# Constitutional supercooling in a partly mixed silicon melt

Arsenic-doped silicon grows from a melt at constant speed $v>0$ behind a planar interface. The coordinate $z$ moves with the interface, starts at $z=0$ on it and points into the melt. These conventions and premises hold throughout.

- $C(z)$ is the number of arsenic atoms per volume of melt, and $C_s$ is the number per volume of crystal. Crystal and melt have equal atomic density.
- The segregation coefficient is $k=C_s/C(0)$, with $0<k<1$. Arsenic does not diffuse in the crystal.
- In a layer $0<z<\delta$, arsenic moves by diffusion with coefficient $D$ and by the uniform flow that feeds the crystal. Beyond $\delta$, stirring keeps the melt at the uniform concentration $C_b$.
- The liquidus is the straight line $T_L=T_0-|m|C$, where $T_0$ is the melting point of undoped silicon and $m=dT_L/dC<0$.
- The interface sits at its liquidus temperature. In the layer the melt temperature is $T(z)=T(0)+Gz$ with $G>0$, and beyond the layer it does not fall below $T(\delta)$.
- The coefficients $k$, $D$ and $m$ do not depend on concentration.

Melt is constitutionally supercooled where $T(z)<T_L(C(z))$. Cover each solution at the word **Predict**, answer, and then read on.

## Problem 1. The slope at the interface

Find $dC/dz$ at $z=0$ for steady growth, in terms of $C_s$, $v$, $D$ and $k$.

### Solution

In the moving frame the melt flows toward the crystal with velocity $-v$. The arsenic flux in the direction of $+z$ is therefore

$$J=-D\frac{dC}{dz}-vC .$$

In a steady state $J$ has the same value at every $z$ in the layer.

**Predict:** what fixes that value?

The crystal fixes it. Each unit area of crystal takes up $vC_s$ arsenic atoms per unit time, and this flux runs toward $-z$. Hence $J=-vC_s$, and

$$\frac{dC}{dz}=-\frac{v}{D}\,(C-C_s).$$

At the interface $C(0)=C_s/k$, which gives

$$\left.\frac{dC}{dz}\right|_{0}=-\frac{v}{D}\left(\frac{C_s}{k}-C_s\right)=-\frac{v(1-k)C_s}{kD}.$$

The slope is negative because $k<1$: rejected arsenic piles up against the crystal. The thickness $\delta$ has not entered, since the argument used the flux and the interface condition.

## Problem 2. From crystal to stirred melt

Find the profile $C(z)$ in the layer and the effective segregation coefficient $k_\mathrm{eff}=C_s/C_b$.

### Solution

The equation of Problem 1 says that the excess $C-C_s$ decays at the rate $v/D$ per unit length. Its value at $z=0$ is $C_s(1-k)/k$, so

$$C(z)=C_s+\frac{1-k}{k}\,C_s\,e^{-vz/D}.$$

**Predict:** which condition, not used so far, brings in the stirring?

It is the match to the stirred melt, $C(\delta)=C_b$. With the dimensionless thickness $\Delta=v\delta/D$ this reads

$$C_b=C_s\,\frac{k+(1-k)e^{-\Delta}}{k},
\qquad
k_\mathrm{eff}=\frac{k}{k+(1-k)e^{-\Delta}} .$$

The denominator falls as $\Delta$ grows, so $k_\mathrm{eff}$ rises with $\Delta$. Two limits bracket it:

- For $\Delta\to0$, complete mixing, $k_\mathrm{eff}\to k$.
- For $\Delta\to\infty$, transport by diffusion and growth flow alone, $k_\mathrm{eff}\to1$.

## Problem 3. The supercooling limit

Find the condition on $G/v$ under which no part of the melt is constitutionally supercooled.

### Solution

Let $S(z)=T_L(C(z))-T(z)$. Positive $S$ means supercooled melt, and $S(0)=0$ because the interface is at its liquidus temperature. In the layer

$$S(z)=|m|\,[C(0)-C(z)]-Gz
=A\left(1-e^{-vz/D}\right)-Gz,
\qquad A=\frac{|m|(1-k)C_s}{k}.$$

**Predict:** where in the layer does supercooling first appear when $G$ is lowered?

Look at the slope at the interface:

$$S'(0)=\frac{Av}{D}-G .$$

If $G<Av/D$, then $S$ rises from zero and the melt next to the crystal is supercooled. The condition $G\ge Av/D$ is therefore necessary.

It is also sufficient. For every $x>0$ one has $1-e^{-x}<x$, so

$$S(z)<\left(\frac{Av}{D}-G\right)z\le0
\qquad (0<z\le\delta).$$

Beyond the layer $T_L$ stays at its value at $\delta$, while $T$ does not fall below $T(\delta)$. Hence $S(z)\le S(\delta)<0$ there too. The melt is free of constitutional supercooling if and only if

$$\boxed{\;\frac{G}{v}\ \ge\ \frac{|m|(1-k)\,C_s}{kD},\qquad C_s=k_\mathrm{eff}\,C_b\;}$$

At equality the temperature line touches the liquidus curve at $z=0$ and lies above it everywhere else. Supercooling first appears at the interface.

At half the limiting gradient, the melt temperature runs below the liquidus from the interface out to their crossing, and the melt in between is supercooled; at the limiting gradient, the line only touches the liquidus at $z=0$. The curves show the liquidus and melt temperatures relative to $T(0)$, in units of $A$, against $vz/D$ within a layer of $\Delta\ge2$, with $A$, $v$ and $D$ held fixed.

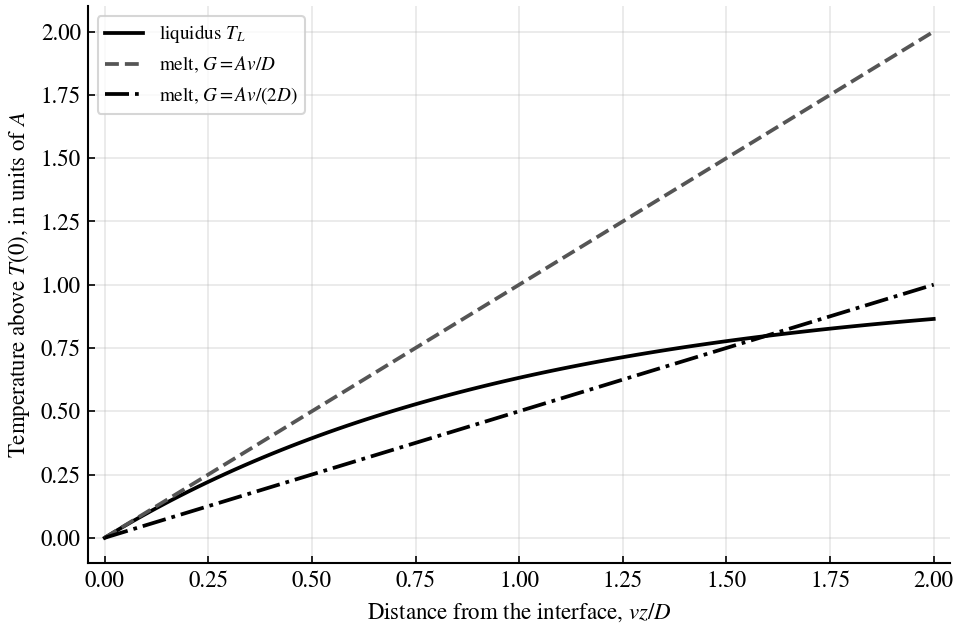

## Problem 4. What stirring changes

Two melts have the same $k$, $D$ and $m$ and the same $v$, but different $\delta$. Compare their limits (a) when the crystals have equal $C_s$ and (b) when the stirred melts have equal $C_b$.

### Solution

**Predict:** in which case does the thicker layer demand a steeper temperature gradient?

**(a) Equal crystals.** The right-hand side of the limit contains $C_s$, $k$, $D$ and $m$, and no $\delta$. Both melts demand the same $G$. By Problem 2 the two profiles coincide wherever both layers extend; the thicker layer continues the same curve farther into the melt.

**(b) Equal melts.** Insert $C_s=k_\mathrm{eff}C_b$:

$$\frac{G}{v}\ \ge\ \frac{|m|(1-k)\,C_b}{D}\;\frac{1}{k+(1-k)e^{-\Delta}} .$$

The last factor rises from 1 at $\Delta\to0$ to $1/k$ at $\Delta\to\infty$. The thicker layer demands the steeper gradient, and it does so because its crystal takes up more arsenic.

Mixing thus acts on the limit through the concentration incorporated in the crystal. Once $C_s$ is known, a further factor for stirring would count the same effect twice.

## Problem 5. The seed end of a heavily doped crystal

A model of heavily arsenic-doped Czochralski silicon has the assumed parameters $k=$ 0.3, $D=$ 3 × 10⁻⁴ cm²/s and $|m|=$ 6.5 × 10⁻²¹ K cm³. The assumed layer thickness is $\delta=$ 0.2 mm. The crystal grows at 0.015 mm/s in a melt gradient of 6 K/cm, and its seed end contains 3 × 10¹⁹ arsenic atoms per cm³.

Find the melt concentration and the gradient that the limit demands. Then keep this melt concentration and vary the mixing.

### Solution

The dimensionless thickness is $\Delta=$ 0.100, which gives $k_\mathrm{eff}=$ 0.321. The stirred melt therefore contains

$$C_b=\frac{C_s}{k_\mathrm{eff}},$$

or 9.33 × 10¹⁹ cm⁻³. The demanded gradient is

$$G_\mathrm{min}=\frac{|m|(1-k)C_s\,v}{kD},$$

or 2.27 K/cm. The melt gradient of 6 K/cm exceeds it, so the seed end grows without constitutional supercooling.

**Predict:** with the same melt, growth speed and gradient, would the limit still be met if stirring ceased and a steady diffusion profile formed?

The table keeps $C_b$ and $v$ fixed. Its third row uses a second assumed thickness, 0.5 mm.

| Layer | $k_\mathrm{eff}$ | $C_s$ in cm⁻³ | $G_\mathrm{min}$ in K/cm |
|---|---|---|---|
| $\delta\to0$ | 0.3 | 2.80 × 10¹⁹ | 2.12 |
| $\delta=$ 0.2 mm | 0.321 | 3 × 10¹⁹ | 2.27 |
| $\delta=$ 0.5 mm | 0.355 | 3.31 × 10¹⁹ | 2.51 |
| $\delta\to\infty$ | 1 | 9.33 × 10¹⁹ | 7.08 |

The gradient of 6 K/cm meets the limit in the first three rows and misses it in the last. Without stirring, the steady state would be supercooled at the interface.

## Problem 6. How fast may the seed end grow?

Keep $C_b$, $G$ and $\delta=$ 0.2 mm from Problem 5 and raise $v$. Find the speed $v_c$ at which the limit is reached.

### Solution

**Predict:** the available gradient is 2.64 times the demanded one. May the speed rise by the same factor?

That factor would be right if $C_s$ stayed fixed. Here $C_b$ is fixed, and a higher speed raises $\Delta$, hence $k_\mathrm{eff}$ and $C_s$. The permitted factor is smaller.

To find it, set $x=v_c\delta/D$ and write the limit of Problem 4(b) as an equality:

$$\frac{x}{k+(1-k)e^{-x}}=B,
\qquad
B=\frac{G\delta}{|m|(1-k)C_b}.$$

The left-hand side increases with $x$, because its numerator rises and its denominator falls. There is one solution; slower growth meets the limit and faster growth violates it.

Multiply by the denominator and collect terms:

$$(x-Bk)\,e^{x}=B(1-k).$$

**Predict:** which substitution turns this into the form $u\,e^{u}=\text{constant}$?

Take $u=x-Bk$ and multiply both sides by $e^{-Bk}$:

$$u\,e^{u}=B(1-k)e^{-Bk}.$$

The Lambert function $W$ is defined by $W(y)e^{W(y)}=y$, and for $y>0$ it has one real value. Therefore

$$v_c=\frac{D}{\delta}\left[Bk+W\!\left(B(1-k)e^{-Bk}\right)\right].$$

For the model $B=$ 0.283, and $v_c=$ 0.0360 mm/s. Scaling the speed at fixed $C_s$ would have given 0.0396 mm/s, which is too high. At $v_c$ the effective segregation coefficient has risen from 0.321 to 0.353.

## Problem 7. How much of the charge can freeze?

Return to the growth speed of 0.015 mm/s. Let $g$ be the fraction of the original charge that has solidified. No arsenic evaporates, no melt is added, and $v$, $G$ and $\delta$ stay constant. The layer keeps its steady profile at each $g$, and its arsenic excess is left out of the balance for the whole melt.

Find the fraction $g^*$ at which the limit is reached, starting from the seed-end concentration of Problem 5.

### Solution

**Predict:** does $C_s$ rise or fall along the crystal?

Per unit volume of the original charge, the melt holds $(1-g)C_b$ arsenic atoms. Freezing a further fraction $dg$ removes $k_\mathrm{eff}C_b\,dg$ of them:

$$d\left[(1-g)C_b\right]=-k_\mathrm{eff}C_b\,dg .$$

Expanding the left-hand side and dividing by $(1-g)C_b$ gives

$$\frac{dC_b}{C_b}=(1-k_\mathrm{eff})\,\frac{dg}{1-g}.$$

Since $v$, $\delta$ and $D$ are constant, so is $k_\mathrm{eff}$. Integration and the relation $C_s=k_\mathrm{eff}C_b$ give

$$C_s(g)=C_s(0)\,(1-g)^{-(1-k_\mathrm{eff})}.$$

The concentration rises along the crystal because $k_\mathrm{eff}<1$. The limit of Problem 3 permits concentrations up to

$$C^*=\frac{G\,kD}{v\,|m|(1-k)},$$

which is 7.91 × 10¹⁹ cm⁻³ for the model. Setting $C_s(g^*)=C^*$ yields

$$g^*=1-\left(\frac{C_s(0)}{C^*}\right)^{1/(1-k_\mathrm{eff})}.$$

With $k_\mathrm{eff}=$ 0.321, the result is $g^*=$ 0.760.

**Predict:** a second crystal has the same seed-end concentration but the thicker layer of 0.5 mm. Does it reach the limit earlier or later?

Its permitted concentration $C^*$ is the same, because $C^*$ contains no $\delta$. Its effective segregation coefficient is larger, so less arsenic is rejected per atom in the melt and $C_s$ climbs more slowly with $g$. In the formula, the ratio $C_s(0)/C^*$ is below 1 and its exponent is larger, so $g^*$ is larger. The second crystal reaches the limit later, at $g^*=$ 0.778.

This comparison fixes the seed-end concentration; the two charges start with different melt concentrations, 9.33 × 10¹⁹ cm⁻³ for the thinner layer and 8.45 × 10¹⁹ cm⁻³ for the thicker one.

For the model crystal with the thinner layer, growth at 0.015 mm/s in 6 K/cm avoids constitutional supercooling until a fraction 0.760 of the charge has solidified. Past that point $C_s>C^*$, and the melt next to the interface is supercooled. To continue without supercooling, $G/v$ must rise in proportion to the concentration that the crystal takes up.